## Appendix: The target at rest in the angle and cross-section transformation

**Where the assumption enters.** A projectile of mass $m_1$ and velocity $\mathbf v_0$ collides elastically and nonrelativistically with a free atom of mass $m_2$ and velocity $\mathbf u$. Let $r=m_1/m_2$, and let $\chi$ be the angle between the initial relative velocity $\mathbf g=\mathbf v_0-\mathbf u$ and its final direction $\mathbf n$. Momentum conservation and unchanged $g=|\mathbf g|$ give

$$\mathbf v_1'=\frac{m_1\mathbf v_0+m_2\mathbf u}{m_1+m_2}+\frac{m_2}{m_1+m_2}\,g\,\mathbf n .$$

For $\mathbf u=0$ the two terms have lengths in the ratio $r:1$, and the first lies along the beam. With $c=\cos\chi$ and $D=1+2rc+r^2$, the projectile angle $\theta_1$ to the beam, between 0 and $\pi$, obeys

$$\tan\theta_1=\frac{\sin\chi}{r+c},\qquad \frac{d\sigma}{d\Omega_1}=J\,\frac{d\sigma}{d\Omega_{\rm cm}},\qquad J=\left|\frac{dc}{d\cos\theta_1}\right|=\frac{D^{3/2}}{|1+rc|}.$$

The recoil velocity is then proportional to $\mathbf v_0/v_0-\mathbf n$, so the recoil angle is $\theta_2=(\pi-\chi)/2$. For $r>1$, the extremum $c=-1/r$ gives $\sin\theta_{\max}=1/r$, and $J$ applies separately to each $\chi$ that leads to the same $\theta_1$.

**First correction.** Let $\mathbf u\neq0$ and $\boldsymbol\varepsilon=\mathbf u/v_0$. Take $z$ along the beam and $x$ in the unperturbed scattering plane, towards the scattered projectile. Hold $\chi$ fixed, and let $\mathbf n$ turn with $\mathbf g$ by the smallest rotation from the beam direction. Reflection in the $xz$ plane reverses $\varepsilon_y$ but preserves $\theta_1$, so $\varepsilon_y$ has no linear effect. To first order, $\mathbf g$ turns by $-\varepsilon_x$ and its length becomes $v_0(1-\varepsilon_z)$. In units of $m_2v_0/(m_1+m_2)$, the components of $\mathbf v_1'$ change by

$$\delta X=\varepsilon_x(1-c)-\varepsilon_z\sin\chi,\qquad \delta Z=\varepsilon_z(1-c)+\varepsilon_x\sin\chi .$$

Since $\delta\theta_1=[(r+c)\,\delta X-\sin\chi\,\delta Z]/D$,

$$\boxed{\delta\theta_1=-\frac{(1-r)(1-c)\,\varepsilon_x+(1+r)\sin\chi\,\varepsilon_z}{D}}$$

For motion along the beam, $r$ is replaced by $(r+\varepsilon_z)/(1-\varepsilon_z)$. With the cross section defined per relative flux,

$$\frac{\delta J}{J}=(1+r)\left[\frac{3(r+c)}{D}-\frac{c}{1+rc}\right]\varepsilon_z .$$

**Na⁺ on Cu.** Take masses of 22.99 amu and 62.93 amu, a beam energy $E=$ 1000 eV, a surface at $T=$ 300 K and $\theta_1=\pi/2$, hence $c=-r$. The model gives the surface atom the bulk Debye temperature $\Theta=$ 343 K (compiled value, Wikipedia) and treats $\mathbf u$ as a classical random vector with zero mean and uncorrelated components of equal variance $s^2$. Averaging the harmonic-oscillator energy over the Debye spectrum gives

$$m_2s^2=k_BT_*,\qquad T_*=\frac{3\Theta}{2}\int_0^1 y^3\coth\!\left(\frac{\Theta y}{2T}\right)dy .$$

Thus $T_*=$ 319 K and $s=$ 205 m/s, against $v_0=$ 9.16 × 10⁴ m/s. At the right angle, $\delta\theta_1=-\varepsilon_x-\sqrt{(1+r)/(1-r)}\,\varepsilon_z$. Its mean vanishes, and its root-mean-square value is

$$\delta\theta_{\rm rms}=\frac{s}{v_0}\sqrt{\frac{2}{1-r}}=\sqrt{\frac{r}{1-r}\,\frac{k_BT_*}{E}} .$$

This is 0.228 degrees, or 0.253 percent of the scattering angle. The beam component of the thermal motion changes $J$ by $r\varepsilon_z/(1-r)$, with a root-mean-square value of 0.129 percent.

The projectile angle $\theta_1$ is varied in the figure, which shows the first-order root-mean-square $\delta\theta_1$ and its two contributions for Na⁺ on Cu at $E=$ 1000 eV and $T=$ 300 K. The total grows steadily from zero in the forward direction to 0.405 degrees in the backward direction. Motion along the beam contributes more at the right angle, but transverse motion takes over at larger angles and alone remains for backscattering.

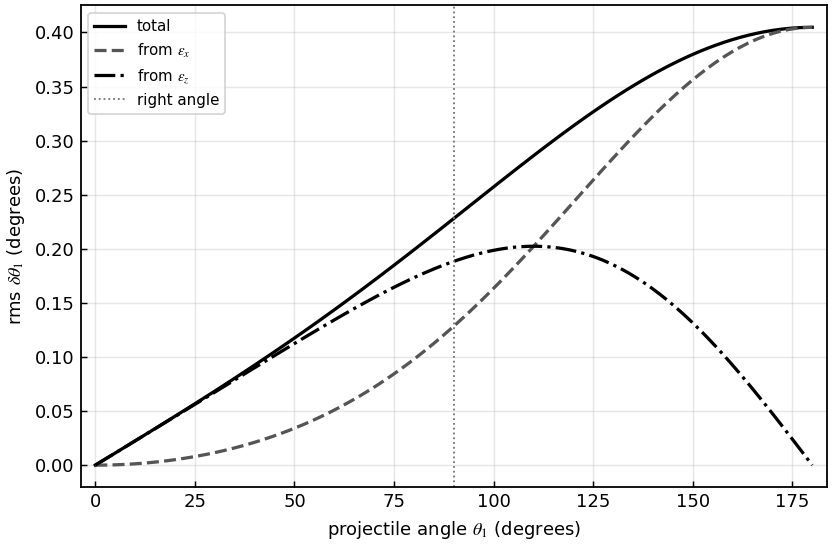

